\section*{Critical peel speed in transfer printing: a wrong attempt and its repair}

An elastomer stamp peeled off a die either carries the die away or leaves it behind, and the peel speed decides which. The first calculation of the dividing speed given here is \textbf{wrong}: it compares the pull-off forces of the two bonded areas. The second works with the energy release rates at the two crack fronts and gives the correct speed for the model.

\subsection*{The model}

A thin GaN light-emitting die of length $L$ and width $b$ lies on a thin adhesive layer on a rigid substrate. The stamp covers its top face (interface 1) and the adhesive its bottom face (interface 2), so both bonded areas are $A=bL$. The die is printed if interface 1 opens and picked up if interface 2 opens.

The toughness of an interface is the energy needed to separate a unit area of it. We take
\begin{equation}
G_1(v)=G_0\left[1+\left(\frac{v}{v_0}\right)^{n}\right],\qquad G_2=G_s>G_0 ,
\label{eq:tough}
\end{equation}
where $v$ is the speed of the crack front and $G_0$, $v_0$ and $n$ are positive constants. These toughnesses contain all the dissipation and do not depend on the mix of opening and shear. Interface $i$ holds with a traction $\sigma_i$ that is independent of the opening $u$ until $u$ reaches a fixed value $\delta_i$, and then it lets go. Hence
\begin{equation}
G_i=\int_0^{\delta_i}\sigma_i\,du=\sigma_i\delta_i .
\label{eq:traction}
\end{equation}

The peel obeys three premises.
\begin{enumerate}
\item The lifted arm, which is the stamp alone or the stamp with the die, is inextensible, elastic in bending, and free of residual stress and inertia.
\item The die is long compared with the zone in which the arm bends and the interface opens. The peel is steady: this zone spans the width $b$ and travels with the front without changing shape.
\item Both interfaces have a starter crack at the leading edge, and the peel follows the path that needs the smaller force at the imposed speed.
\end{enumerate}

A grip pulls the arm with force $F$ in a fixed direction, turned through an angle $\theta$ from the bonded position, with $0<\theta\le\pi$. When the front advances by $dx$, the arm gains a length $dx$ and its foot moves by $-\cos\theta\,dx$ along the direction of pull. The grip therefore moves along that direction by
\begin{equation}
ds=(1-\cos\theta)\,dx .
\label{eq:grip}
\end{equation}
A given grip speed thus imposes the same $v$ on either path. At $\theta=\pi/2$ the grip rises at the speed $v$.

\subsection*{The wrong attempt}

\textbf{This argument is wrong, and so is its answer.} By Eq.~(\ref{eq:traction}) each interface has a strength $\sigma_i=G_i/\delta_i$. Strength times area is a force, so the forces needed to remove the stamp from the die and the die from the adhesive are taken to be
\begin{equation}
P_1=\frac{G_1(v)}{\delta_1}\,A,\qquad P_2=\frac{G_s}{\delta_2}\,A\qquad\mbox{(wrong for a peel).}
\label{eq:pulloff}
\end{equation}
The die is then picked up when $P_1>P_2$. The areas cancel, and with $\kappa=\delta_1/\delta_2$ the condition reads $G_1(v)>\kappa G_s$. For $\kappa G_s>G_0$ the dividing speed comes out as
\begin{equation}
v_w=v_0\left(\frac{\kappa G_s-G_0}{G_0}\right)^{1/n}\qquad\mbox{(wrong).}
\label{eq:wrong}
\end{equation}
The formula has the units of a speed and rises with the toughness of the adhesive, so neither of these checks exposes it.

\subsection*{The symptom: the energy does not balance}

Follow the attempt through a pick-up at $\theta=\pi/2$. When the front has advanced by $x$, the area still bonded is $b(L-x)$, and the attempt demands a force $\sigma_2 b(L-x)$. By Eq.~(\ref{eq:grip}) the grip does the work
\begin{equation}
W=\int_0^L\sigma_2\,b\,(L-x)\,dx=\frac{G_s bL^2}{2\delta_2}.
\label{eq:work}
\end{equation}
Separating the whole interface absorbs $G_s bL$, so
\begin{equation}
\frac{W}{G_s bL}=\frac{L}{2\delta_2}.
\label{eq:audit}
\end{equation}
Doubling the length of the die doubles the energy absorbed but quadruples the work supplied. Nothing in the model can take up the surplus: the straight part of the arm stores no energy, and the energy of the bent zone does not grow with $L$.

The force itself carries the same warning. It falls as the front advances, although a steady peel has the same shape near the front at every position and must need the same force there.

\subsection*{The faulty line}

The fault is in Eq.~(\ref{eq:pulloff}). Multiplying $\sigma_i$ by $A$ assumes that the whole area carries its full traction at once. That describes two rigid faces pulled apart while staying parallel: the force $P_i$ acts through the distance $\delta_i$, and the work $P_i\delta_i=G_iA$ balances.

In a peel, the interface behind the opening zone carries nothing, and the interface far ahead has not begun to open. Each element takes its turn at the front and absorbs the product $\sigma_i\delta_i$ per unit area. Ranking the interfaces by $\sigma_i$ ranks them by one factor of that product.

\subsection*{The mended derivation}

The energy release rate $\mathcal{G}$ is the work done by the grip, less the increase of stored elastic energy, per unit of new crack area. An advance $dx$ creates the area $b\,dx$, while the grip does the work $F(1-\cos\theta)\,dx$.

The stored energy does not change. The bent zone is carried along unaltered, and the extra length of straight, inextensible arm stores nothing. The two possible arms differ in bending stiffness, but this reasoning holds for each of them. At a given force the two crack fronts therefore have the same energy release rate:
\begin{equation}
\mathcal{G}_1=\mathcal{G}_2=\frac{F}{b}\,(1-\cos\theta).
\label{eq:release}
\end{equation}
A front runs steadily when its energy release rate equals its toughness. The two paths thus need the forces
\begin{equation}
F_1=\frac{b\,G_1(v)}{1-\cos\theta},\qquad F_2=\frac{b\,G_s}{1-\cos\theta}.
\label{eq:peel}
\end{equation}
These forces scale with the width of the front and contain neither $L$ nor $\delta_i$. They stay constant during the peel, and over an advance $dx$ they do the work $G_i b\,dx$, which is what the interface absorbs. Both symptoms are gone.

By the third premise the die is picked up when $F_2<F_1$, that is, when $G_1(v)>G_s$. The function $G_1(v)$ rises monotonically and without bound from $G_0<G_s$, so it crosses $G_s$ once, at the critical speed
\begin{equation}
v_c=v_0\left(\frac{G_s-G_0}{G_0}\right)^{1/n}.
\label{eq:critical}
\end{equation}
Steady peeling picks up the die for $v>v_c$ and leaves it on the adhesive for $v<v_c$. The critical front speed is independent of the peel angle, the die dimensions and the elastic constants of GaN. The same result governs pick-up from a donor wafer, with $G_s$ standing for a constant die-to-donor toughness greater than $G_0$.

\subsection*{The size of the error}

With $r=G_s/G_0$, dividing Eq.~(\ref{eq:wrong}) by Eq.~(\ref{eq:critical}) gives
\begin{equation}
\frac{v_w}{v_c}=\left(\frac{\kappa r-1}{r-1}\right)^{1/n}=\left(\kappa+\frac{\kappa-1}{r-1}\right)^{1/n}.
\label{eq:ratio}
\end{equation}
The attempt overestimates the speed for $\kappa>1$ and underestimates it for $1/r<\kappa<1$. At $\kappa=1$ it gives the right speed by cancellation, although each of its forces is still wrong by the factor $P_i/F_i=L/\delta_i$ at $\theta=\pi/2$.

All the following parameters are assumed, so the results belong to the model and are not properties of GaN or of a particular adhesive. The die is a strip with $L=5$~mm and $b=0.2$~mm, peeled at $\theta=\pi/2$. The stamp interface has $G_0=0.2$~J/m$^2$, $v_0=10$~mm/s, $n=0.6$ and $\delta_1=1.5$~$\mu$m. The adhesive interface has $G_s=0.6$~J/m$^2$ and $\delta_2=0.5$~$\mu$m, which makes $\kappa=3.0$.

The critical speed is $v_c=31.7$~mm/s. The attempt gives $v_w=320$~mm/s, too high by a factor of 10.1. It also demands 1.20~N to start lifting the die, where the peel needs 0.120~mN. Its work, Eq.~(\ref{eq:work}), is 3~mJ, against the 0.600~$\mu$J that the interface absorbs.

Suppose a printing recipe is set to $v=100$~mm/s, which lies between the two speeds. The stamp toughness is then 0.996~J/m$^2$. The attempt finds $P_1=0.664$~N, below $P_2$, and predicts that the die is printed. Equation~(\ref{eq:peel}) gives $F_1=0.199$~mN, above $F_2$, so the die leaves with the stamp.

The table adds a weaker and a stronger adhesive, with assumed toughnesses and the other parameters unchanged.

\begin{center}
\begin{tabular}{cccc}
\hline
$G_s$ (J/m$^2$) & $v_c$ (mm/s) & $v_w$ (mm/s, wrong) & $v_w/v_c$ \\
\hline
0.3 & 3.15 & 80.7 & 25.6 \\
0.6 & 31.7 & 320 & 10.1 \\
1.0 & 101 & 813 & 8.07 \\
\hline
\end{tabular}
\end{center}

By Eq.~(\ref{eq:ratio}) the error factor stays above $\kappa^{1/n}=6.24$ for every $G_s>G_0$, and it grows without bound as $G_s$ approaches $G_0$. The attempt is furthest off, in relative terms, for the weakest adhesive, where the range of speeds that print the die is narrowest.

The plot below shows $v_c$ and $v_w$ against $G_s$ on a logarithmic speed axis, with $G_0=0.2$~J/m$^2$, $v_0=10$~mm/s, $n=0.6$ and $\kappa=3.0$ held fixed. The die is printed below the $v_c$ curve and picked up above it, so everywhere between the two curves the attempt predicts printing while the die leaves with the stamp. The horizontal line is the recipe speed of 100~mm/s, which prints the die only if $G_s$ exceeds 0.996~J/m$^2$.

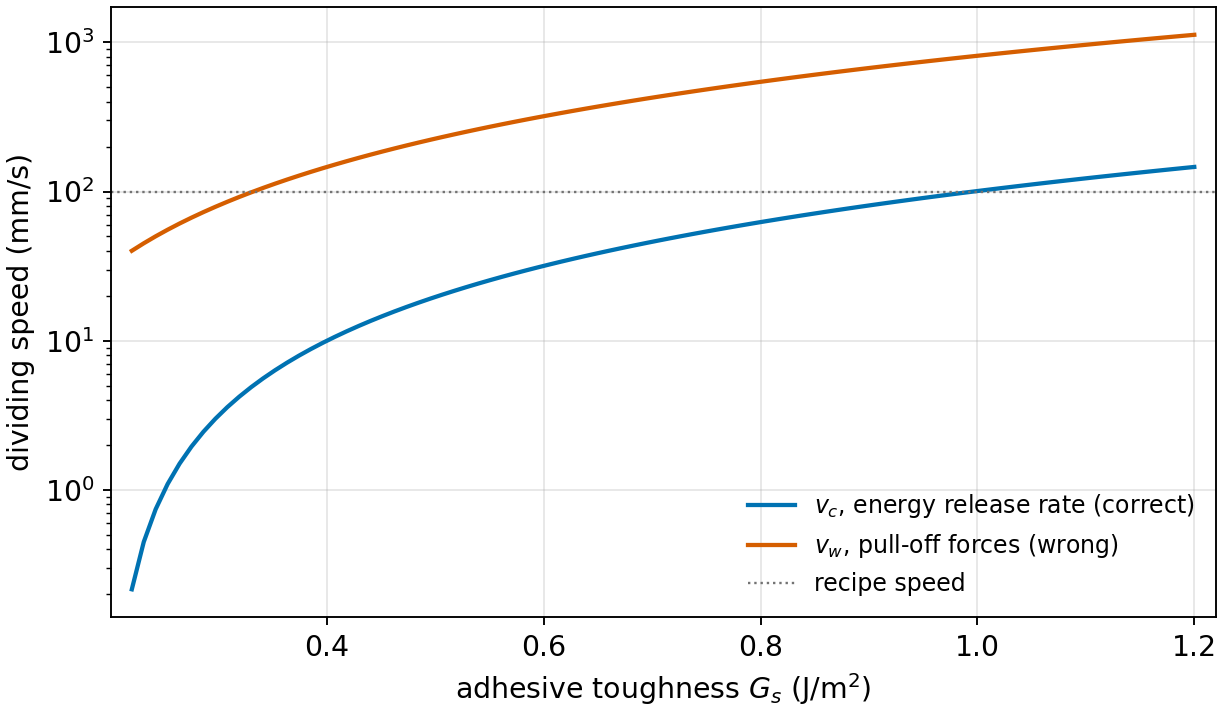

